\section*{Causality on the closed time path: one electron and one screening mode}

\subsection*{Conventions}

A normalised density matrix evolves unitarily, $\rho\to U\rho U^\dagger$. On the closed time path a Hermitian coordinate $X$ has two copies: $X^+$ multiplies $\rho$ from the left and $X^-$ from the right. A correlator is the trace left after these multiplications are made at their respective times, and $Z=\langle 1\rangle$. The classical and quantum legs are
\begin{equation}
c=\tfrac12\left(X^++X^-\right),\qquad q=X^+-X^- .
\end{equation}

\textbf{Predict.} What is a correlator whose latest leg is $q$?

That leg forms a commutator with $X$. A commutator has zero trace, and later evolution preserves the trace. This gives the largest-time equation: for a product $A$ of legs, none later than $t$,
\begin{equation}\label{eq:largest}
\langle q(t)\,A\rangle=0 .
\end{equation}

Let $X=b+b^\dagger$, with $[b,b^\dagger]=1$, describe an oscillator of frequency $\omega_p$ that starts in its ground state. Then $\langle X(t)X(t')\rangle_0=e^{-i\omega_p(t-t')}$, and with the step function $\Theta$,
\begin{equation}\label{eq:free}
\begin{aligned}
\langle c(t)c(t')\rangle_0&=\cos\omega_p(t-t'),\qquad \langle q(t)q(t')\rangle_0=0,\\
\langle c(t)q(t')\rangle_0&\equiv iG_0^R(t,t')=-2i\,\Theta(t-t')\sin\omega_p(t-t').
\end{aligned}
\end{equation}
The advanced function is $G_0^A(t,t')=G_0^R(t',t)$. Both vanish at equal times, so $G_0^R(t,t)+G_0^A(t,t)=0$.

\subsection*{The general statement}

A polynomial potential $V(X)$ contributes the weight $e^{iS}$, with
\begin{equation}
S=-\frac1\hbar\int dt\,\bigl[V(c+q/2)-V(c-q/2)\bigr].
\end{equation}
Since $S[c,q=0]=0$, every vertex carries a quantum leg. For example, $X^4$ gives $4c^3q+cq^3$.

\textbf{Predict.} In a diagram without external legs, leave each vertex along a quantum leg. Where does the walk end?

By Wick's theorem and Eq.~\eqref{eq:free}, each step follows a retarded line to a classical leg at a later time. The vertices are finite in number, so the walk closes into a loop. Time cannot increase all the way round, and a loop of one line vanishes by the equal-time rule. Hence $Z=1$ to all orders.

In a self-energy diagram whose two amputated legs are classical, all quantum legs remain internal. The same walk gives $\Sigma_{cc}=0$. The argument extends to vertices that span several times if each has a quantum leg at its latest time.

\subsection*{The model}

One electron occupies two orthonormal site states, $\sigma_z=\pm1$, with tunnel splitting $\Delta$. An electron gas of density $n$ screens it through one plasma mode, with $\omega_p^2=ne^2/(\varepsilon_0m_e)$. The coupling acts in two impulses, at $t_1$ and $t_2=t_1+\tau$:
\begin{equation}
H=\hbar\omega_p\,b^\dagger b-\frac{\Delta}{2}\sigma_x+g\tau\,\sigma_zX\,\bigl[\delta(t-t_1)+\delta(t-t_2)\bigr].
\end{equation}
Two instants are the fewest that have a time order, and two states are the fewest for which coupling and tunnelling fail to commute. Initially the mode is in its ground state and the electron has $\sigma_x=+1$.

We fix $g$ by requiring complete static screening. At fixed $\sigma_z$, a constant coupling $g\sigma_zX$ lowers the energy by $g^2/\hbar\omega_p$. This must cancel the Coulomb energy $E_C$ of the $\sigma_z$-dependent charge, which is half the difference of the two site charge distributions. For Gaussian distributions of standard deviation $s$ per axis, a distance $d$ apart,
\begin{equation}
g^2=\hbar\omega_pE_C,\qquad
E_C=\frac{e^2}{16\pi\varepsilon_0}\left[\frac{1}{\sqrt\pi\,s}-\frac{\operatorname{erf}(d/2s)}{d}\right].
\end{equation}

The assumed parameters of this model metal are $n=180$ nm$^{-3}$, $s=0.1$ nm, $d=0.3$ nm, $\Delta=4$ eV and $\tau=0.1$ fs. They give $\hbar\omega_p=15.8$ eV, $E_C=0.872$ eV and $g=3.71$ eV. Three pure numbers remain:
\begin{equation}
\lambda=\frac{g\tau}{\hbar}=0.563,\qquad
\theta=\frac{\Delta\tau}{\hbar}=0.608,\qquad
\phi=\omega_p\tau=2.39.
\end{equation}

\subsection*{Tracing out the electron}

Write $c_j$ and $q_j$ for the legs at $t_j$. For given values $X_1,X_2$ the electron evolves with $u(X)=e^{-i\lambda\sigma_zX_2}e^{i\theta\sigma_x/2}e^{-i\lambda\sigma_zX_1}$. With its initial density matrix $\rho_e$, it supplies the weight
\begin{equation}
F=e^{iS}=\operatorname{Tr}\bigl[u(X^+)\,\rho_e\,u(X^-)^\dagger\bigr].
\end{equation}

\textbf{Predict.} Which of $c_1,c_2,q_1,q_2$ drops out of $F$?

Under the trace the two later impulses combine into $e^{-i\lambda\sigma_zq_2}$, so $c_2$ drops out. Tunnelling turns $\sigma_z$ into $\sigma_z\cos\theta-\sigma_y\sin\theta$. Between the two earlier impulses, the operators $1$, $\sigma_z$ and $\sigma_y$ have the values $\cos\lambda q_1$, $-i\sin\lambda q_1$ and $\sin2\lambda c_1$. Therefore
\begin{equation}\label{eq:F}
\begin{aligned}
F={}&\cos\lambda q_1\cos\lambda q_2-\cos\theta\,\sin\lambda q_1\sin\lambda q_2\\
&+i\sin\theta\,\sin\lambda q_2\,\sin2\lambda c_1 .
\end{aligned}
\end{equation}
The vertices are the Taylor terms of $\ln F$:
\begin{equation}
iS=2i\lambda^2\sin\theta\;q_2c_1-\frac{\lambda^2}{2}\left(q_1^2+q_2^2+2q_1q_2\cos\theta\right)+O(\lambda^4).
\end{equation}
At $q_2=0$, Eq.~\eqref{eq:F} reduces to $\cos\lambda q_1$. Every vertex, at any order, thus contains $q_2$ or is a power of $q_1$. Each has a quantum leg at its latest time, and $S[c,q=0]=0$.

\subsection*{Averaging over the screening mode}

\textbf{Predict.} Which contractions survive in $Z=\langle F\rangle_0$?

In the order $(c_1,c_2,q_1,q_2)$, Eq.~\eqref{eq:free} gives the matrix of contractions
\begin{equation}
C_0=\begin{pmatrix}
1&\cos\phi&0&0\\
\cos\phi&1&-2i\sin\phi&0\\
0&-2i\sin\phi&0&0\\
0&0&0&0
\end{pmatrix}.
\end{equation}
Its retarded block, with rows $c$ and columns $q$, is strictly triangular. All powers of that block have zero trace, so closed retarded loops vanish.

The leg $q_2$ contracts with nothing, and the sole partner of $q_1$ is $c_2$, which $F$ lacks. To average $F$ or any of its derivatives, we therefore set $q_1=q_2=0$ and treat $c_1$ as a Gaussian variable of zero mean and unit variance. This gives $Z=1$ for every $\lambda$.

\subsection*{The self-energy}

Let $C$ be the full two-leg correlator, and define $\Sigma$, with factors of $i$ absorbed, by Dyson's equation $C=C_0+C_0\Sigma C$. The first derivatives of $F$ average to zero, so the mean fields vanish. Gaussian integration by parts gives
\begin{equation}\label{eq:T}
C=C_0+C_0TC_0,\qquad T_{jk}=\langle\partial_j\partial_kF\rangle_0 ,
\end{equation}
where $j,k$ run over the four legs. The outer lines follow Eq.~\eqref{eq:free} and may end at any time.

\textbf{Predict.} Can $T$ have an entry with two classical indices?

Classical derivatives of $F$ leave the factor $\sin\lambda q_2$, which is then set to zero, so that block vanishes. The mixed entry follows from $\langle\cos2\lambda c_1\rangle_0=e^{-2\lambda^2}$:
\begin{equation}
T_{q_2c_1}=i\kappa,\qquad \kappa=2\lambda^2\sin\theta\;e^{-2\lambda^2}.
\end{equation}
The quantum block has $-\lambda^2$ on its diagonal and $-\lambda^2\cos\theta$ off it.

Dyson's equation gives $\Sigma=T(1+C_0T)^{-1}$. The product $TC_0T$ has a single nonzero entry, $-\kappa^2$ at $(q_2,q_2)$. Since the $q_2$ row of $C_0$ is zero, the geometric series stops at $\Sigma=T-TC_0T$:
\begin{equation}
\Sigma=\begin{pmatrix}
0&0&0&i\kappa\\
0&0&0&0\\
0&0&-\lambda^2&-\lambda^2\cos\theta\\
i\kappa&0&-\lambda^2\cos\theta&\kappa^2-\lambda^2
\end{pmatrix}.
\end{equation}
Higher orders change $\kappa$ from its leading value $2\lambda^2\sin\theta=0.362$ to $0.192$, while the classical block stays zero.

\subsection*{Comparison with the general statement}

\textbf{Predict.} For $t>t'$, can the interaction make $\langle q(t)c(t')\rangle$ nonzero?

In Eq.~\eqref{eq:T}, $q(t)$ must contract with $c_1$, which requires $t<t_1$. Then $T$ leads to $q_2$, whose contraction with $c(t')$ requires $t'>t_2$. These conditions contradict $t>t'$, so the correlator vanishes, as Eq.~\eqref{eq:largest} demands.

With the legs exchanged the chain exists. For $t'<t_1<t_2<t$, the function $G^R(t,t')=-i\langle c(t)q(t')\rangle$ is
\begin{equation}
G^R(t,t')=-2\sin\omega_p(t-t')-4\kappa\sin\omega_p(t-t_2)\,\sin\omega_p(t_1-t').
\end{equation}
Place $t'$ a quarter of a plasma period before $t_1$, and $t$ a quarter period after $t_2$. The model then gives:

\begin{center}
\begin{tabular}{llll}
Quantity & General statement & Closed form & Value\\
\hline
$Z$ & $1$ & $1$ & $1$\\
$\Sigma_{cc}$ & $0$ & $0$ & $0$\\
$\langle q(t)c(t')\rangle$ & $0$ & $0$ & $0$\\
$-i\Sigma_{q_2c_1}$ & not fixed & $\kappa$ & $0.192$\\
$\Sigma_{q_2q_2}$ & not fixed & $\kappa^2-\lambda^2$ & $-0.280$\\
$G^R(t,t')$ & not fixed & $2\sin\phi-4\kappa$ & $0.592$\\
\end{tabular}
\end{center}

Without coupling, $G^R$ would be $1.36$. Direct evolution of the coupled state, with the oscillator truncated to 14 levels, gives $0.592$, in agreement with the table.

\textbf{Predict.} Exchange the labels 1 and 2 in Eq.~\eqref{eq:F} but keep $C_0$. The new weight $\tilde F$ still equals 1 at $q=0$. Is its average still 1?

Its last term pairs $q_1$ with the later leg $c_2$, and these do contract. For Gaussian variables of zero mean, $\langle\sin A\sin B\rangle=e^{-(\langle A^2\rangle+\langle B^2\rangle)/2}\sinh\langle AB\rangle$. With $A=\lambda q_1$ and $B=2\lambda c_2$,
\begin{equation}
\langle\tilde F\rangle_0=1+\sin\theta\;e^{-2\lambda^2}\sin\!\left(4\lambda^2\sin\phi\right)=1.23.
\end{equation}
For an action that is nonlocal in time, $S[c,q=0]=0$ is therefore not sufficient for $Z=1$. The proof also uses the quantum leg at the latest time of each vertex, which the electron's unitary evolution supplies in Eq.~\eqref{eq:F}.

The average $\langle\tilde F\rangle_0$ is plotted against the interval $\tau$ at fixed $\hbar\omega_p=15.8$ eV, $g=3.71$ eV and $\Delta=4$ eV, so that $\lambda$, $\theta$ and $\phi$ all grow in proportion to $\tau$. While the true weight gives $Z=1$ for every $\tau$, the exchanged one swings above and below 1 until the factor $e^{-2\lambda^2}$ damps the difference. It first crosses 1 at $\phi=\pi$, where the retarded contraction $\langle c_2q_1\rangle_0=-2i\sin\phi$ vanishes.

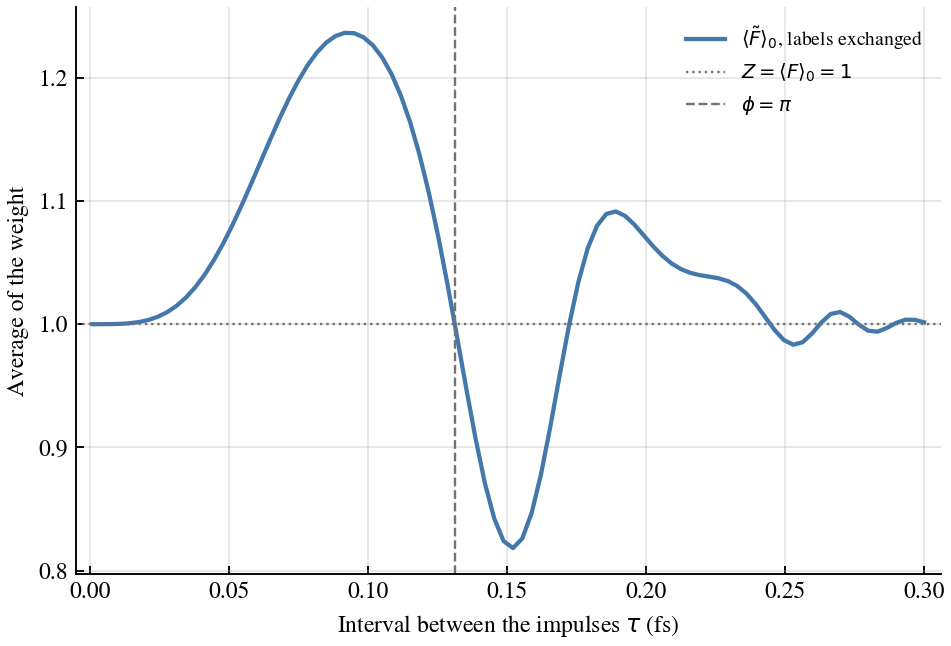

